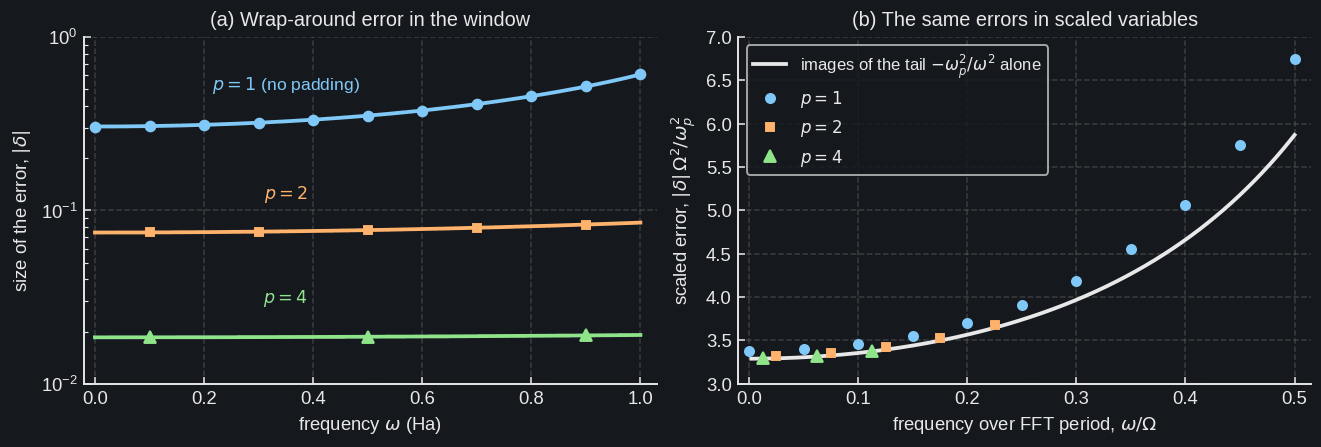

Start at the left edge of panel (a) and step down from blue to orange to green. Each step divides the error by about four. Yet all that changes between the lines is the number of zeros added to the data.

The data describe which frequencies of light a material absorbs. The material here is an invented one, with two absorption bands. Absorption at all frequencies fixes how strongly the material polarises in step with the light at any one frequency, and a fast Fourier transform (FFT) gives a quick way to compute that response. The blue line shows the response coming out wrong by 0.30 or more, although the sampling is fine and the absorption has died away well inside the window, which runs from −1 to 1 hartree (Ha, 27.2 eV).

So what went wrong? An FFT treats its list of numbers as one turn of an endlessly repeating pattern. The answer at frequency $\omega$ therefore includes the response at $\omega\pm\Omega$, $\omega\pm2\Omega$ and so on, where $\Omega$ is the length of the list in frequency. The absorption bands of these copies stay out of the way, but their response reaches much further. Think of a mass on a spring, shaken far too fast: it still moves, a little, against the push. For the material, this leaves a negative tail, close to $-\omega_p^2/\omega^2$, where $\omega_p^2=0.36$ Ha² measures the total strength of the absorption.

You can check this with a pencil. Without added zeros, $\Omega=2$ Ha. At $\omega=0$ the two nearest copies contribute $2\times0.36/2^2=0.18$ to the size of the error. The next pairs add a quarter of that, a ninth, and so on. The whole sum is $0.18\times\pi^2/6\approx0.30$, which is where the blue line starts.

Zeros make the list $p$ times longer and push the copies $p$ times further off, so their tails weaken roughly as $1/p^2$. The lines flatten too: when the nearest copy is 8 Ha away, as for green, moving 1 Ha towards it changes little.

Panel (b) tests the explanation harder. The white curve assumes that the copies are nothing but $1/\omega^2$ tails. The green triangles lie almost on it. The blue circles drift above it, by about 15% at the right-hand end, because there the nearest copy is close enough for its true response to be noticeably stronger than the simple tail.

The factor of four also sets the price of accuracy. Shrinking the error at $\omega=0$ from 0.30 to 0.001 means dividing it by about 300, so the list must grow by $\sqrt{300}\approx17$ times. Almost all of it would be zeros. They say nothing new about the material; they just keep the copies at a distance.